# Néel–VBS criticality in the SU(2) J-Q model: what large N gives

## Problem

The square-lattice J-Q model is
$$H=-J\sum_{\langle ij\rangle}P_{ij}-Q\sum_{\langle ij\rangle\parallel\langle kl\rangle}P_{ij}P_{kl},$$
where $P_{ij}$ projects a bond on its singlet, $J,Q>0$, and the parallel bonds face each other on a plaquette. Suppose that tuning $Q/J$ gives a continuous transition from Néel order to a columnar valence-bond solid (VBS), described by $N=2$ complex spinons $z$ coupled to a non-compact U(1) field $A$. The Néel order parameter is $z^\dagger Tz$ with $T$ traceless. The VBS order parameter is the unit monopole, which a 90° lattice rotation multiplies by $i$. The smallest monopole charge allowed in the action is therefore $q=4$.

For comparison, take an assumed SU($N$) model with $N=$ 20 and the same lattice symmetry and field theory.

Data:

- The correlation length is $\xi_1=$ 6 nm at relative detuning $t_1=$ 0.02 from the critical $Q/J$. A second detuning on the same side is $t_2=$ 0.01.
- At criticality, correlations are compared at $r_1=$ 10 nm and $r_2=$ 20 nm. All lengths lie in the scaling regime.

Find, to the first nontrivial order at large $N$:

1. $\eta_N$ and $\nu$;
2. the dimensions of the unit and fourfold monopoles;
3. $\xi_2$ at $t_2$ and the decay of both correlations from $r_1$ to $r_2$.

Decide which results can be used at $N=2$.

## Solution

### Conventions and propagators

Set $\hbar$ and the spinon velocity to 1. In three Euclidean dimensions
$$\mathcal L=|(\partial-iA)z|^2+i\lambda\,(|z|^2-N/g).$$
With $i\lambda=m^2$ at the saddle, the spinon loops give
$$\Pi_\lambda=\frac{N}{4\pi p}\arctan\frac{p}{2m},\qquad \Pi_A=N\left[\frac{p^2+4m^2}{8\pi p}\arctan\frac{p}{2m}-\frac{m}{4\pi}\right],$$
where $\Pi_A$ multiplies the transverse projector. At $m=0$ the propagators are $D_\lambda=8p/N$ and, in Landau gauge, $D_A=16/(Np)$ times that projector. A Maxwell term, of order $p^2$, drops out against $Np/16$ as $p\to0$.

### Néel exponent

Give one eigenvector of $T$ a squared mass $M^2$. Since $T$ is traceless, $D_\lambda$ and $D_A$ do not change at first order. The logarithms in the inverse spinon propagator are
$$k^2\left(1+\frac aN\ln\Lambda\right)+M^2\left(1+\frac bN\ln\Lambda\right).$$

- Exchange of $\lambda$ adds $\int D_\lambda(p)/[(k+p)^2+M^2]$. Expanding in $k$ and $M^2$ gives $a_\lambda=4/(3\pi^2)$ and $b_\lambda=-4/\pi^2$.
- Exchange of $A$ gives $a_A=-4\cdot16\cdot\frac23\cdot\frac1{2\pi^2}=-64/(3\pi^2)$ and $b_A=0$.

The mass $M^2$ has scaling dimension $2+(b-a)/N$, so the bilinear has
$$\Delta_N=1+\frac{a-b}{N}=1-\frac{16}{\pi^2N}.$$
With $2\Delta_N=1+\eta_N$,
$$\boxed{\eta_N=1-\frac{32}{\pi^2N}}$$

### Correlation-length exponent

Let $\delta=1/g_c-1/g$ and $w=4\pi|\delta|$. At order $N$ the free-energy density is $N[m^2\delta-m^3/(6\pi)]$. For $\delta>0$ its saddle is $m=w$, with value $Nw^3/(12\pi)$. For $\delta<0$ the spinons condense with $|z|^2=N|\delta|$, and the value is 0.

Hyperscaling gives $F_\pm=A_\pm w^{3\nu}\pm Bw^3$ plus lower analytic powers, with $A_\pm$ and $B$ of order $N$. Adding the two sides removes $B$, so $A_++A_-=N/(12\pi)$ at leading order. Write $\nu=1+\nu_1/N$, and let $L$ be the coefficient of $w^3\ln w$ in $F_++F_-$. Then $L=3\nu_1/(12\pi)$, or $\nu_1=4\pi L$.

The fluctuations contribute $\frac12\int\ln\Pi_\lambda+\int\ln\Pi_A$, because $A$ has two transverse modes. In the condensed phase
$$\Pi_\lambda=N\left(\frac1{8p}+\frac{2|\delta|}{p^2}\right),\qquad \Pi_A=N\left(\frac p{16}+2|\delta|\right).$$
With $x=2w/p$ and $u=2/\pi$, the coefficients of $x^3$ in the logarithms are:

| | $\delta>0$ | $\delta<0$ | sum |
|---|---|---|---|
| $\ln\Pi_\lambda$ | $(u-u^3)/3$ | $u^3/3$ | $u/3$ |
| $\ln\Pi_A$ | $(4u-8u^3)/3$ | $8u^3/3$ | $4u/3$ |

The momentum integral of $x^3$ contains $-(4/\pi^2)w^3\ln w$. Hence
$$L=-\frac4{\pi^2}\left(\frac u6+\frac{4u}3\right)=-\frac{12}{\pi^3},\qquad \boxed{\nu=1-\frac{48}{\pi^2N}}$$

### Monopole dimensions

The dimension of a charge-$q$ monopole is the ground-state energy on a unit sphere with flux $2\pi q$. Take a rotationally invariant saddle and set $s=q/2$. The spinon levels are $\omega_j=\sqrt{j^2+c}$ with degeneracy $2j$, for $j=s+\frac12,s+\frac32,\dots$, where the constant $c$ contains the saddle value of $i\lambda$.

Each complex spinon contributes $\sum_j2j\,\omega_j$. With a cutoff factor $e^{-\epsilon\omega_j}$ the divergence is $4/\epsilon^3$, independent of $s$ and $c$, and $1/g_c$ vanishes in the same cutoff. Subtracting the divergence leaves
$$E_q(c)=-\tfrac23s\left(s^2-\tfrac14\right)-cs+\sum_j\left(2j\omega_j-2j^2-c\right).$$
The saddle condition $dE_q/dc=0$ reads $\sum_j(j/\omega_j-1)=s$. In the numerical sums, terms at large $j$ are replaced by their leading forms, $-c^2/(4j^2)$ in $E_q$ and $-c/(2j^2)$ in the condition. The results are

- $q=1$: $c=$ −0.450, $\Delta_1=$ 0.1246 $N$;
- $q=4$: $c=$ −4.79, $\Delta_4=$ 0.8158 $N$.

The fourfold dimension exceeds four times the unit one, so it needs its own saddle. A perturbation is irrelevant in 2+1 dimensions when its dimension exceeds 3. The leading term reaches this at $N=$ 3.68, so among integers it requires $N\ge4$.

### Numbers

| Truncated result | $N=2$ | $N=$ 20 |
|---|---|---|
| $\eta_N$ | −0.621 | 0.838 |
| $\Delta_N$ | 0.189 | 0.919 |
| $\nu$ | −1.43 | 0.757 |
| $\Delta_1$ | 0.249 | 2.49 |
| $\Delta_4$ | 1.63 | 16.3 |

**Comparison model.** The correlation length follows from $\xi\propto t^{-\nu}$:
$$\xi_2=\xi_1(t_1/t_2)^{\nu}.$$
This gives $\xi_2=$ 10.1 nm. At criticality the Néel correlation falls as $r^{-(1+\eta_N)}$ and the VBS correlation as $r^{-2\Delta_1}$. From 10 nm to 20 nm they drop to 0.280 and 0.0316 of their values. The leading $\Delta_4$ exceeds 3, so the fourfold monopole is irrelevant at this order.

**SU(2) J-Q model.** The same formula would give $\xi_2=$ 2.22 nm, shorter than $\xi_1$ although $t_2$ is closer to the transition. A negative $\nu$ contradicts the divergence of $\xi$ at a continuous transition. The truncated $\Delta_N$ and $\Delta_1$ also lie below $\frac12$, the lower bound for a nontrivial scalar operator in a unitary three-dimensional conformal theory. These truncations therefore supply no exponents at $N=2$, and no SU(2) correlation ratios follow from them.

How far is $N=2$ from the range where the truncated results meet these conditions? The plot shows $\nu$, $\Delta_N$ and the leading $\Delta_1$ against $N$, treated as continuous, with the bound $\frac12$ on the two dimensions and the line $\nu=0$. With increasing $N$, $\Delta_N$ passes its bound at $N=$ 3.24, $\Delta_1$ does so at $N=$ 4.01, and $\nu$ becomes positive only above $N=$ 4.86.

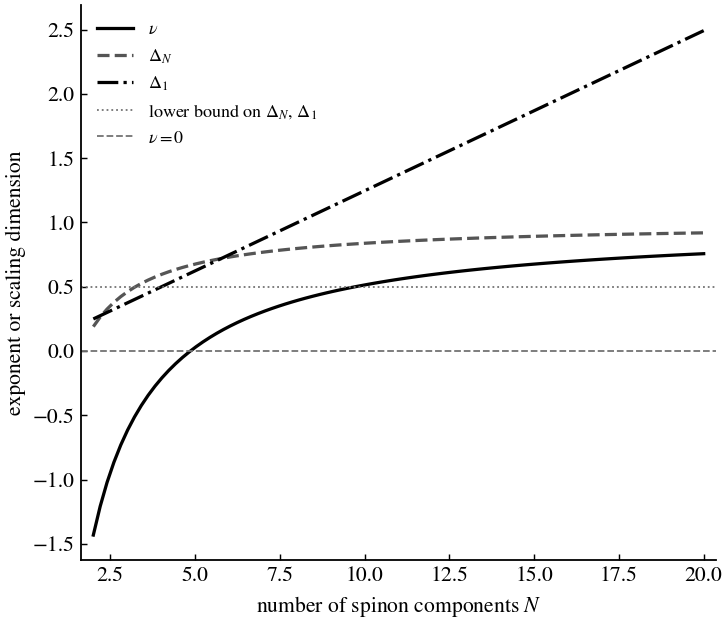

The leading $\Delta_4$ lies below 3 at $N=2$, which taken alone would make the fourfold monopole relevant. The term of order $N^0$ has not been computed here, so this calculation does not decide whether $q=4$ monopoles are irrelevant in the SU(2) model.